\section*{Molien series and Landau polynomial for X-point ordering in Cu--Au}

\textbf{Problem.} A model Cu--Au alloy occupies a rigid fcc lattice with sites $\mathbf R=(a/2)(m_1,m_2,m_3)$, where the integers $m_i$ have an even sum. Concentration waves at the three X points $\mathbf k_i=(2\pi/a)\mathbf e_i$ give the Au occupation probability
\begin{equation}
p(\mathbf R)=c+\sum_{i=1}^3\eta_i e^{i\mathbf k_i\cdot\mathbf R}=c+\sum_{i=1}^3(-1)^{m_i}\eta_i ,
\end{equation}
with real, uniform amplitudes $\eta_i$ and $c=0.25$. The free energy per site, measured from the disordered state and truncated at fourth degree, is
\begin{equation}\label{eq:landau}
f=\frac A2(T-T_0)I_2-wI_3+\frac u4I_2^2+\frac v4I_4 ,
\end{equation}
where $I_2=\sum_i\eta_i^2$, $I_3=\eta_1\eta_2\eta_3$ and $I_4=\sum_i\eta_i^4$. The assumed model parameters are $A=0.5$ meV/K, $T_0=600$ K, $w=0.6$ eV, $u=1$ eV and $v=0.5$ eV.

(a) Find the image $L$ of the space group, the group of distinct matrices $D(g)$ acting on $\boldsymbol\eta$, and count its invariants. (b) Show that Eq.~\eqref{eq:landau} omits no invariant of degree one to four. (c) Find the ordered structure, the transition temperature, and the occupations and latent heat at the transition.

\textbf{Solution.} (a) Point operations about a site permute the $\eta_i$; lattice translations reverse two signs or none. The resulting $6\times4=24$ matrices form $L=\bar43m$.

On homogeneous polynomials of degree $n$, the group average projects onto the invariants, so the number $N_n$ of linearly independent invariants is the average trace. In coordinates that diagonalise $D(g)$, with eigenvalues $\lambda_i$, each monomial is multiplied by $\lambda_1^{j_1}\lambda_2^{j_2}\lambda_3^{j_3}$, where $j_1+j_2+j_3=n$. Weighting the traces by $t^n$, with $|t|<1$, and summing gives the geometric series $\prod_i(1-\lambda_it)^{-1}$. Hence Molien's formula:
\begin{equation}
M(t)=\sum_{n=0}^\infty N_nt^n=\frac1{|L|}\sum_{g\in L}\frac1{\det[1-tD(g)]} .
\end{equation}
The classes $E$, $8C_3$, $3C_2$, $6\sigma_d$, $6S_4$ have eigenvalues $(1,1,1)$, $(1,e^{2\pi i/3},e^{-2\pi i/3})$, $(1,-1,-1)$, $(1,1,-1)$, $(-1,i,-i)$, so
\begin{equation}\label{eq:molien}
\begin{aligned}
M(t)&=\frac1{24}\biggl[\frac1{(1-t)^3}+\frac8{1-t^3}+\frac3{(1-t)(1+t)^2}\\
&\qquad\quad+\frac6{(1-t)^2(1+t)}+\frac6{(1+t)(1+t^2)}\biggr]\\
&=\frac1{(1-t^2)(1-t^3)(1-t^4)}=1+t^2+t^3+2t^4+O(t^5).
\end{aligned}
\end{equation}
Spatial inversion leaves $\boldsymbol\eta$ unchanged, and $L$ lacks the matrix $-1$. Adjoining it would give the image $m\bar3m$, with series $\frac12[M(t)+M(-t)]=1/[(1-t^2)(1-t^4)(1-t^6)]$ and no cubic invariant.

(b) The invariants $I_2,I_3,I_4$ are algebraically independent, because their Jacobian,
\begin{equation}
\frac{\partial(I_2,I_3,I_4)}{\partial(\eta_1,\eta_2,\eta_3)}=8(\eta_1^2-\eta_2^2)(\eta_1^2-\eta_3^2)(\eta_2^2-\eta_3^2),
\end{equation}
does not vanish identically. Their products are therefore linearly independent, and counting these by degree reproduces Eq.~\eqref{eq:molien}. They thus span all invariant polynomials: $I_2,I_3,I_4$ form an integrity basis. Degrees one to four supply $I_2$, $I_3$, $I_2^2$ and $I_4$, the terms of Eq.~\eqref{eq:landau}.

(c) At fixed $I_2=3\eta^2$, with $\eta>0$, the inequalities between means give $I_3\le\eta^3$ and $I_4\ge3\eta^4$. Both become equalities at $\boldsymbol\eta=\eta(1,1,1)$ and its three translated copies. Since $w,v>0$, these four domains minimise $f$. In the first, cube corners have $p=c+3\eta$ and face centres $p=c-\eta$: the $L1_2$ structure.

With $b=3u+v=3.5$ eV, completing the square gives
\begin{equation}
\begin{aligned}
f&=\tfrac32A(T-T_0)\eta^2-w\eta^3+\tfrac34b\eta^4\\
&=\tfrac32A(T-T_t)\eta^2+\tfrac34b\eta^2(\eta-\eta_t)^2,
\end{aligned}
\end{equation}
where
\begin{equation}
\eta_t=\frac{2w}{3b}=\frac{2\,(0.6\ \mathrm{eV})}{3\,(3.5\ \mathrm{eV})}=0.114,
\end{equation}
\begin{equation}
\begin{aligned}
T_t&=T_0+\frac{2w^2}{9Ab}\\
&=600\ \mathrm K+\frac{2\,(0.6\ \mathrm{eV})^2}{9\,(0.5\ \mathrm{meV/K})(3.5\ \mathrm{eV})}=646\ \mathrm K .
\end{aligned}
\end{equation}
Above $T_t$, $f>0$ for every $\eta>0$; below it, $f(\eta_t)<0$. The cubic invariant thus makes the transition first order, with a jump from $\eta=0$ to $\eta_t$. The Au occupations jump from $0.25$ to $0.593$ on corners and $0.136$ on face centres.

The plot below shows $f$ along $\boldsymbol\eta=\eta(1,1,1)$ for the assumed parameters, at $T_t=646$ K and at $5$ K above and below it. At $T_t$ the disordered minimum at $\eta=0$ and the ordered one at $\eta_t=0.114$ have equal free energy and are separated by a barrier. The $L1_2$ minimum is only metastable at the higher temperature and is the global minimum at the lower one, so the equilibrium value of $\eta$ changes discontinuously.

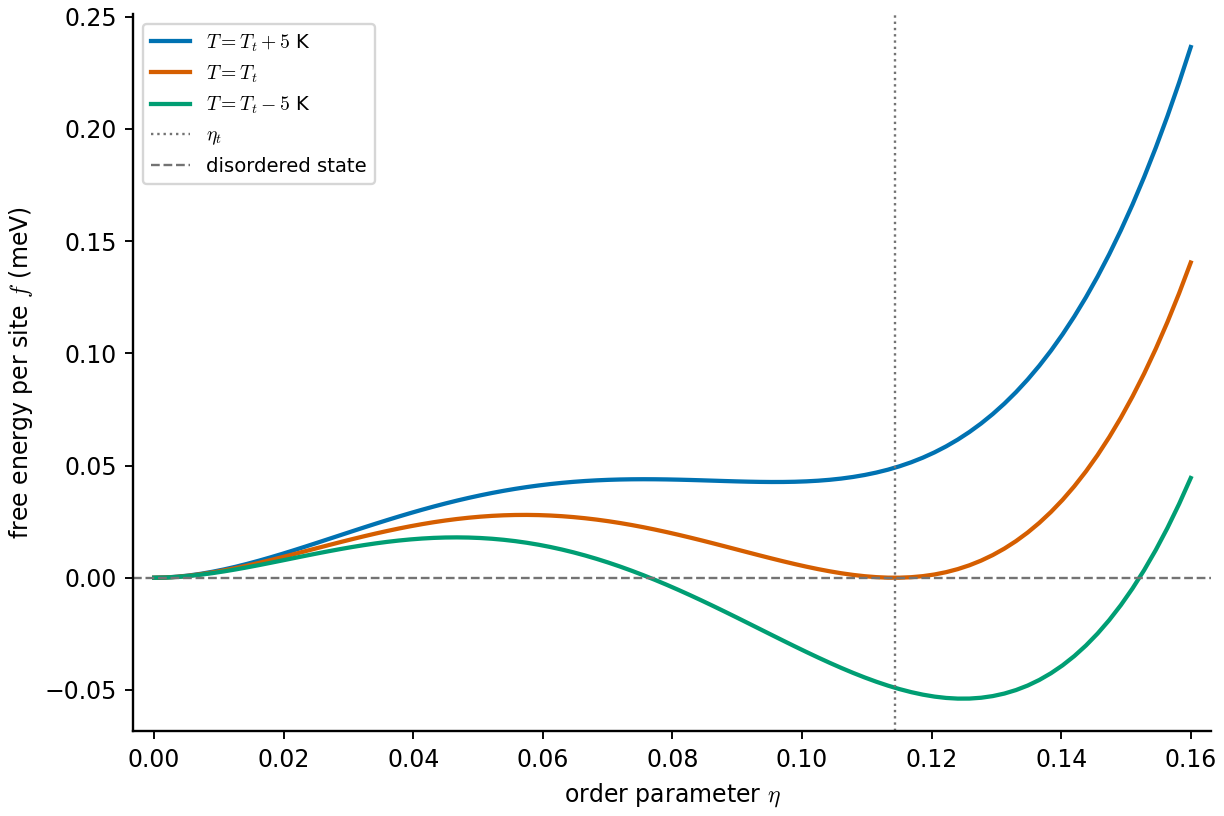

At a minimum the entropy per site, relative to the disordered state, is $-\partial f/\partial T=-\frac32A\eta^2$. The model's latent heat per site is therefore
\begin{equation}
q=\tfrac32AT_t\eta_t^2=\tfrac32\,(0.5\ \mathrm{meV/K})(646\ \mathrm K)(0.114)^2=6.33\ \mathrm{meV}.
\end{equation}